Dear colleague,

Three edge variances and one covariance suffice to infer how strongly a developing edge is driven by noise and how fast it is smoothed, and to test the growth law of its roughness. The readings below are made for this exercise and stand for a line edge of a negative-tone ArF image developed in an organic solvent. Displacements are measured from the ensemble-mean edge position. $V$ is their mean square, and $C_r$ is the covariance of two points $r$ = 20 nm apart along the edge. Each reading has a standard error $\sigma$ = 0.05 nm², and the four errors are independent.

| Reading | Development time (s) | Value (nm²) |
|---|---|---|
| $V_1$ | $t_1$ = 4 | 1.63 |
| $V_2$ | $t_2$ = 16 | 2.58 |
| $V_3$ | $t_3$ = 36 | 3.61 |
| $C_r$ | $t_3$ = 36 | 1.02 |

**The model.** I take the edge to be infinitely long and flat at $t=0$. Its displacement $h(y,t)$ at position $y$ obeys

$$\frac{\partial h}{\partial t}=\nu\frac{\partial^{2}h}{\partial y^{2}}+\eta,\qquad \langle\eta(y,t)\,\eta(y',t')\rangle=2B\,\delta(y-y')\,\delta(t-t'),$$

with zero-mean noise $\eta$ and positive constants $\nu$ and $B$. I also assume that your instrument adds to each point a zero-mean error, independent of $h$ and of the errors at other points, with the same variance $m$ at all times. This raises $V$ by $m$ and leaves $C_r$ unchanged. The unknowns of the model are $\nu$, $B$ and $m$.

**The growth law.** A noise impulse spreads during a time $\tau$ into the heat kernel $G(y,\tau)=(4\pi\nu\tau)^{-1/2}e^{-y^2/4\nu\tau}$, and $h$ is the sum of these responses. Different impulses are uncorrelated, and the convolution of two kernels adds their times, so the covariance at separation $r$ is

$$C(r,t)=2B\int_0^t d\tau\int_{-\infty}^{\infty}dy\,G(y,\tau)\,G(y+r,\tau)=2B\int_0^t G(r,2\tau)\,d\tau .$$

At $r=0$ this is the variance,

$$W^2(t)=2B\int_0^t\frac{d\tau}{\sqrt{8\pi\nu\tau}}=B\sqrt{\frac{2t}{\pi\nu}} .$$

The rms roughness $W$ therefore grows as $t^{1/4}$. Variances fix the combination $B/\sqrt\nu$, and separating the two constants requires the covariance. For $r>0$, the substitution $\tau=tx^2$ and an integration by parts give

$$\frac{C}{W^2}=\int_0^1e^{-u^2/x^2}dx=e^{-u^2}-\sqrt\pi\,u\,\operatorname{erfc}u\equiv g(u),$$

where $u=r/\ell$ and $\ell=\sqrt{8\nu t}$. On a periodic edge of length $L$ the kernel is a sum of images, and the variance becomes $W^2\sum_{n=-\infty}^{\infty}g(|n|L/\ell)$. The infinite-edge law is thus the early-time limit, $\ell\ll L$, of a finite edge.

**Testing the exponent.** Since $V=W^2+m$ is linear in $\sqrt t$, the residual $D=V_2-(1-f)V_1-fV_3$ should vanish for $f=(\sqrt{t_2}-\sqrt{t_1})/(\sqrt{t_3}-\sqrt{t_1})=1/2$. Its standard error is $\sigma\sqrt{1+f^2+(1-f)^2}$. Your readings give $D$ = -0.04 ± 0.06 nm², within one standard error of zero. A variance linear in $t$ would require $f=3/8$, which leaves a residual of 3.4 standard errors.

**The inversion.** Write $w=W^2(t_3)$. The difference of the first and last variances removes $m$:

$$w=k\,(V_3-V_1),\qquad k=\frac{1}{1-\sqrt{t_1/t_3}}=\frac{3}{2} .$$

Hence $w$ = 2.97 nm² and $m=V_3-w$ = 0.64 nm². Because $g'(u)=-\sqrt\pi\operatorname{erfc}u$ is negative, $g$ falls monotonically from 1 to 0, and the equation $g(u)=C_r/w$ = 0.343 has a single root, $u$ = 0.512. Then

$$\nu=\frac{r^2}{8t_3u^2},\qquad B=w\sqrt{\frac{\pi\nu}{2t_3}}$$

give $\nu$ = 5.29 nm²/s and $B$ = 1.43 nm³/s. At $t_3$ the model edge has $W$ = 1.72 nm and $\ell$ = 39.0 nm.

The plot below shows your four readings with the variance $V$ and the covariance at $r$ = 20 nm that these values of $\nu$, $B$ and $m$ give as functions of development time. The variance rises from $m$ as $\sqrt t$, while the covariance stays near zero until $\ell$ becomes comparable to $r$. The curves pass through $V_1$, $V_3$ and $C_r$ by construction, so only $V_2$ tests the model: it lies close to the $\sqrt t$ curve and clearly above the straight line through $V_1$ and $V_3$.

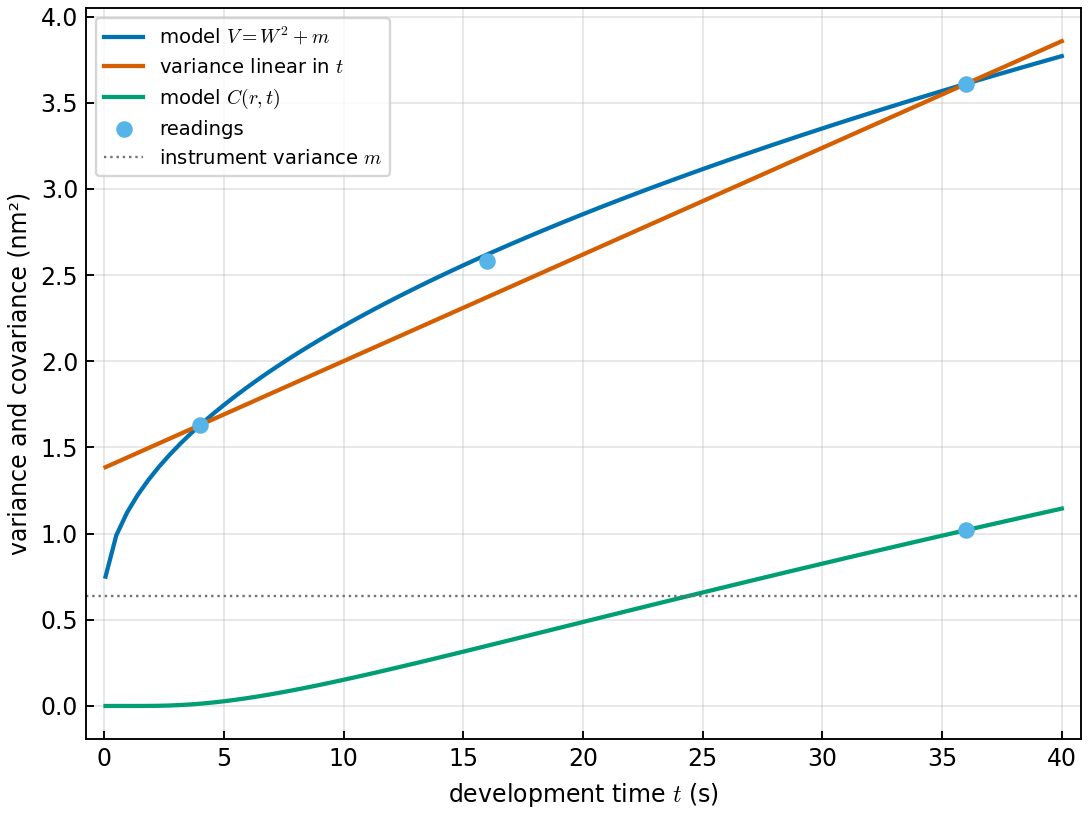

**How the errors carry through.** I work to first order in the errors. The relative standard errors of $w$ and $C_r$ are $e_w=k\sigma\sqrt{2}/w$ = 3.6 % and $e_C=\sigma/C_r$ = 4.9 %. They are independent because they come from different readings. Differentiating $g(u)=C_r/w$ gives

$$\frac{\delta u}{u}=-\kappa\left(\frac{\delta C_r}{C_r}-\frac{\delta w}{w}\right),\qquad \kappa=\frac{g(u)}{\sqrt\pi\,u\operatorname{erfc}u},$$

with $\kappa$ = 0.807 at the root. The formulas for $\nu$ and $B$ then yield

$$\frac{\delta\nu}{\nu}=2\kappa\left(\frac{\delta C_r}{C_r}-\frac{\delta w}{w}\right),\qquad \frac{\delta B}{B}=\kappa\frac{\delta C_r}{C_r}+(1-\kappa)\frac{\delta w}{w}.$$

Adding the independent terms in quadrature,

$$e_\nu=2\kappa\sqrt{e_C^2+e_w^2},\qquad e_B=\sqrt{\kappa^2e_C^2+(1-\kappa)^2e_w^2},$$

which are 9.8 % and 4.0 %. The instrument variance, $m=kV_1-(k-1)V_3$, has the standard error $\sigma\sqrt{k^2+(k-1)^2}$. The inferred parameters of the model are therefore

- $\nu$ = 5.3 ± 0.5 nm²/s,
- $B$ = 1.43 ± 0.06 nm³/s,
- $m$ = 0.64 ± 0.08 nm².

The errors of $\nu$ and $B$ have the correlation coefficient $2\kappa[\kappa e_C^2-(1-\kappa)e_w^2]/(e_\nu e_B)$ = 0.70. In $B/\sqrt\nu$ the error of $C_r$ cancels, leaving the relative error $e_w$.

Omitting the instrument variance, by putting $w=V_3$, would give $\nu$ = 4.0 nm²/s, too low by more than two standard errors. With $m$ accounted for, the single reading $C_r$ supplies 65 % of $e_\nu^2$ and 97 % of $e_B^2$. Both shares exceed one half, so if you can halve the error of one reading, choose the covariance.

With best regards